\section*{The ion-sphere energy and the Lieb--Narnhofer bound}

\textbf{Problem.} Model liquid sodium as $N$ classical point ions of charge $Ze$ in a rigid, uniform background of charge density $-en_e$ that makes the sample neutral. Take an assumed charge number $Z=1$, an assumed ion density $n=n_e/Z=25\ \mathrm{nm^{-3}}$ and a temperature $T=400\ \mathrm{K}$; all results belong to this model. Let $U$ be the Coulomb energy of ions and background, without kinetic energy and without the self-energies of the point charges. Use SI units, potentials that vanish at infinity, and $\kappa=e^2/(4\pi\varepsilon_0)=1.440\ \mathrm{eV\,nm}$.

(a) Find the energy of one ion at the centre of a neutralising sphere of background.

(b) Prove that no arrangement of the ions has a lower $U/N$, and evaluate the bound on $U/(Nk_BT)$.

(c) Compare with a body-centred cubic (bcc) arrangement of the same density.

(d) Give a fraction $x=0.1$ of the ions an assumed charge number $Z_2=2$, at fixed $n_e$, and find the ion-sphere energy per ion.

\subsection*{(a) One ion in its sphere}

\textbf{Student.} Neutrality, $\frac{4\pi}{3}a^3n_e=Z$, fixes the radius:
\begin{equation}
a=\left(\frac{3}{4\pi n}\right)^{1/3}=0.2122\ \mathrm{nm}.
\label{eq:radius}
\end{equation}
The ion attracts the sphere with energy
\begin{equation}
u_{\mathrm{att}}=-Z\kappa n_e\int_0^a\frac{4\pi r^2}{r}\,dr=-\frac{3}{2}\frac{Z^2\kappa}{a}.
\end{equation}
Why isn't that the answer?

\textbf{Lecturer.} Because the background also repels itself. By Newton's theorem a uniform shell acts outside like a point charge at its centre and has a constant potential inside. Adding shells, a uniform ball of charge $Q$ and radius $b$ has the potential $Qf_b(r)/(4\pi\varepsilon_0)$, where
\begin{equation}
f_b(r)=\begin{cases}\dfrac{3b^2-r^2}{2b^3}, & r\le b,\\[2ex] \dfrac{1}{r}, & r\ge b.\end{cases}
\label{eq:ball}
\end{equation}
For $Q=\pm Ze$ its self-energy is
\begin{equation}
u_{\mathrm{self}}(b)=\frac{Z^2\kappa}{2}\,\frac{3}{4\pi b^3}\int_0^b f_b(r)\,4\pi r^2\,dr=\frac{3}{5}\frac{Z^2\kappa}{b},
\label{eq:self}
\end{equation}
with the factor $1/2$ preventing double counting. Set $b=a$ and add your attraction to get the ion-sphere energy:
\begin{equation}
u_{\mathrm{IS}}=-\frac{9}{10}\frac{Z^2\kappa}{a}=-\frac{9}{10}\times 6.787\ \mathrm{eV}=-6.109\ \mathrm{eV}.
\label{eq:is}
\end{equation}

\subsection*{(b) The bound}

\textbf{Student.} But in a liquid the ions sit at irregular positions, and their spheres overlap. Why should one sphere tell me anything about $N$ ions?

\textbf{Lecturer.} Take any distinct positions $\mathbf r_i$, with the background filling a bounded region $\Omega$. Leave the background as it is, and smear each ion into a uniform ball of radius $b$, to be chosen later. The new charge distribution has no point charges, so its total electrostatic energy, self-energies included, is the finite integral of its squared field $\mathbf E$:
\begin{equation}
W=\frac{\varepsilon_0}{2}\int|\mathbf E|^2\,d^3r\ge0.
\end{equation}

\textbf{Student.} That is the energy of a different system. I asked about $U$.

\textbf{Lecturer.} Then account for the difference. The background's self-energy is the same in both. Write $v_{ij}$ for the interaction of two point ions and $\tilde v_{ij}$ for that of their balls. With $s_i=|\mathbf r-\mathbf r_i|$,
\begin{equation}
\begin{split}
U={}&W+\sum_{i<j}(v_{ij}-\tilde v_{ij})-Nu_{\mathrm{self}}(b)\\
&-Z\kappa n_e\sum_i\int_\Omega\left[\frac{1}{s_i}-f_b(s_i)\right]d^3r .
\end{split}
\label{eq:split}
\end{equation}
The second term restores the point-ion repulsions, the third removes the balls' self-energies, and the fourth restores the point-ion attraction to the background.

\textbf{Student.} For separated balls Newton's theorem gives $\tilde v_{ij}=v_{ij}$. But couldn't overlapping balls repel more strongly than points?

\textbf{Lecturer.} No. From Eq.~\eqref{eq:ball},
\begin{equation}
\frac1r-f_b(r)=\frac{(b-r)^2(2b+r)}{2b^3r}\ge0\qquad(0<r\le b),
\label{eq:positive}
\end{equation}
and the difference vanishes outside. So shrinking the first ball to a point lowers its potential nowhere, and cannot lower its interaction with the positive second ball. That point now sits in the potential of the second ball, and shrinking the second ball cannot lower the interaction either. Hence $v_{ij}\ge\tilde v_{ij}$ at every separation, even for unequal radii.

\textbf{Student.} The last term of Eq.~\eqref{eq:split} has the dangerous sign, though, and a ball near the wall sticks out of $\Omega$.

\textbf{Lecturer.} Its integrand is non-negative by Eq.~\eqref{eq:positive}, so extending the integral to the whole ball cannot decrease it:
\begin{equation}
\int_\Omega\left[\frac1{s_i}-f_b(s_i)\right]d^3r\le\int_0^b\left[\frac1r-f_b(r)\right]4\pi r^2\,dr=\frac{2\pi}{5}b^2 .
\end{equation}
Now drop the first two terms of Eq.~\eqref{eq:split}, both non-negative, and insert Eq.~\eqref{eq:self} and $n_e=3Z/(4\pi a^3)$:
\begin{equation}
\frac UN\ge-Z^2\kappa\left(\frac{3}{5b}+\frac{3b^2}{10a^3}\right).
\end{equation}

\textbf{Student.} That depends on a radius you invented.

\textbf{Lecturer.} It holds for every $b>0$, so choose the strongest version. The bracket is convex, and its derivative, $-3/(5b^2)+3b/(5a^3)$, vanishes at $b=a$, where the bracket equals $9/(10a)$. Thus $U/N\ge u_{\mathrm{IS}}$. In terms of the coupling parameter $\Gamma$, this is the Lieb--Narnhofer bound:
\begin{equation}
\frac{U}{Nk_BT}\ge-\frac{9}{10}\,\Gamma,\qquad\Gamma=\frac{Z^2\kappa}{a\,k_BT}.
\label{eq:bound}
\end{equation}

\textbf{Student.} Temperature never entered the proof. How can this constrain a liquid at $400\ \mathrm{K}$?

\textbf{Lecturer.} The canonical mean $\langle U\rangle$ averages configurations with positive, normalised weights. Each configuration obeys Eq.~\eqref{eq:bound}, so the mean does too. With our data,
\begin{equation}
\Gamma=\frac{6.787\ \mathrm{eV}}{0.03447\ \mathrm{eV}}=196.9,\qquad\frac{\langle U\rangle}{Nk_BT}\ge-177.2.
\end{equation}

\subsection*{(c) The bcc arrangement}

\textbf{Student.} You discarded two non-negative terms. The bound could lie far below anything the ions can reach.

\textbf{Lecturer.} Then try a definite arrangement: a bcc crystal built from whole neutral Wigner--Seitz cells, with cube edge $L=(2/n)^{1/3}$. In the limit of a large crystal its energy per ion is given by Ewald's formula,
\begin{equation}
\begin{split}
u_{\mathrm{bcc}}=\frac{Z^2\kappa}{2}\Bigg[&\sum_{\mathbf R\ne0}\frac{\operatorname{erfc}(\eta R)}{R}+4\pi n\sum_{\mathbf G\ne0}\frac{e^{-G^2/(4\eta^2)}}{G^2}\\
&-\frac{2\eta}{\sqrt\pi}-\frac{\pi n}{\eta^2}\Bigg].
\end{split}
\end{equation}
Here $\mathbf R$ runs over $L(h,k,l)$ and $L(h+\frac12,k+\frac12,l+\frac12)$ with integers $h,k,l$, and $\mathbf G$ over $(2\pi/L)(h,k,l)$ with $h+k+l$ even. The result is independent of the splitting parameter $\eta>0$. Summing with $\eta=2/L$ gives
\begin{equation}
u_{\mathrm{bcc}}=-0.8959\,\frac{Z^2\kappa}{a}=-6.081\ \mathrm{eV}.
\end{equation}
The lowest energy per ion of this large sample therefore lies between $u_{\mathrm{IS}}$ and $u_{\mathrm{bcc}}$. That interval is $27.6\ \mathrm{meV}$ wide, or $0.45$ per cent of $|u_{\mathrm{IS}}|$.

The plot below shows the lower bound on $U/N$ from part (b) against the smearing radius $b/a$, for $Z=1$ and $n=25\ \mathrm{nm^{-3}}$. Every radius gives a valid bound, but the curve is highest at $b=a$, where it touches $u_{\mathrm{IS}}$. The lowest energy per ion lies in the narrow strip between the horizontal lines at $u_{\mathrm{IS}}$ and $u_{\mathrm{bcc}}$.

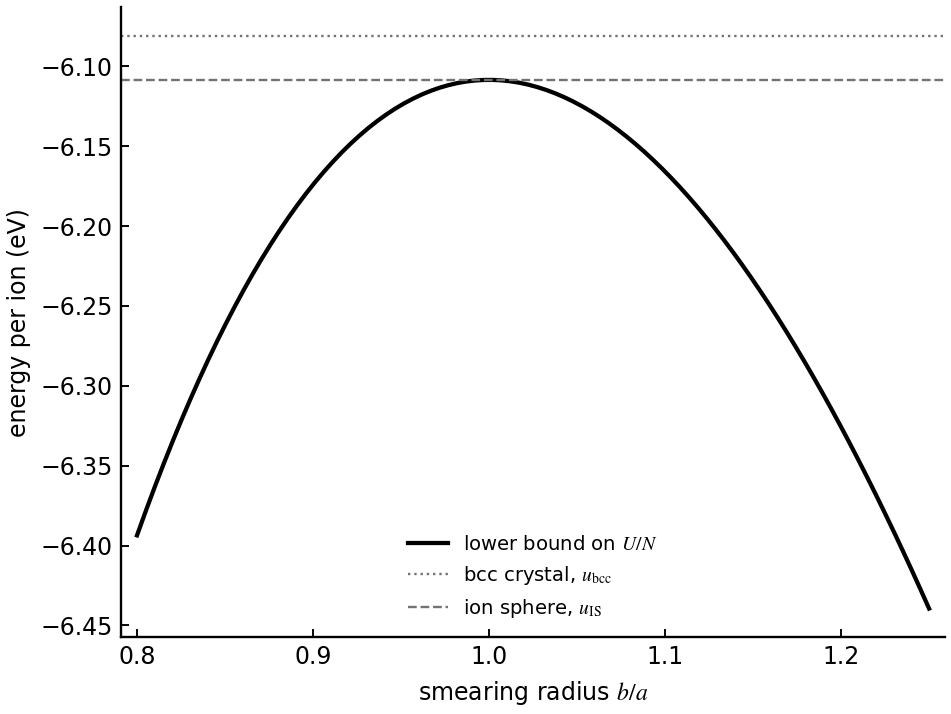

\subsection*{(d) The mixture}

\textbf{Student.} Equation~\eqref{eq:is} goes as $Z^2$, so a doubly charged ion contributes four times as much.

\textbf{Lecturer.} Not at fixed $n_e$, because it needs a larger sphere to neutralise it. With $a_e=[3/(4\pi n_e)]^{1/3}$, species $j$ has
\begin{equation}
a_j=Z_j^{1/3}a_e,\qquad u_j=-\frac{9}{10}\frac{Z_j^2\kappa}{a_j}=-\frac{9}{10}\frac{\kappa}{a_e}Z_j^{5/3}.
\end{equation}
The factor is $2^{5/3}=3.17$. Each $u_j$ depends on $Z_j$ and $n_e$ but not on the composition. Adding the spheres, with number fractions $x_j$, gives the linear mixing rule:
\begin{equation}
u_{\mathrm{mix}}=\sum_jx_ju_j=-\frac{9}{10}\frac{\kappa}{a_e}\sum_jx_jZ_j^{5/3}.
\label{eq:mix}
\end{equation}
Mixing pure samples of equal $n_e$ thus leaves their total ion-sphere energy unchanged.

\textbf{Student.} Does that prove that the actual $U$ mixes linearly?

\textbf{Lecturer.} No, it proves that the lower bound does. Repeat part (b) with each ion smeared to its own radius $a_j$. The pair inequality holds for unequal radii, and each ion's remaining terms are bounded below by $u_j$, so $U/N\ge u_{\mathrm{mix}}$ for every configuration.

Our host ions have $Z_1=Z=1$, so $a_e$ equals the radius in Eq.~\eqref{eq:radius}, and
\begin{equation}
\begin{split}
\sum_jx_jZ_j^{5/3}&=(1-x)Z_1^{5/3}+xZ_2^{5/3}=1.217,\\
u_{\mathrm{mix}}&=-6.109\ \mathrm{eV}\times 1.217=-7.437\ \mathrm{eV}.
\end{split}
\end{equation}

\textbf{Student.} Couldn't I have used one species with the mean charge number $\bar Z=\sum_jx_jZ_j=1.1$?

\textbf{Lecturer.} That gives $-7.160\ \mathrm{eV}$, which is higher by $0.277\ \mathrm{eV}$. Since $Z^{5/3}$ is strictly convex, $\sum_jx_jZ_j^{5/3}>\bar Z^{5/3}$ for any mixture of unequal charges, so the mean charge underestimates the magnitude of the ion-sphere energy. The bound for the model mixture comes from Eq.~\eqref{eq:mix}:
\begin{equation}
\frac{\langle U\rangle}{Nk_BT}\ge\frac{u_{\mathrm{mix}}}{k_BT}=-215.8.
\end{equation}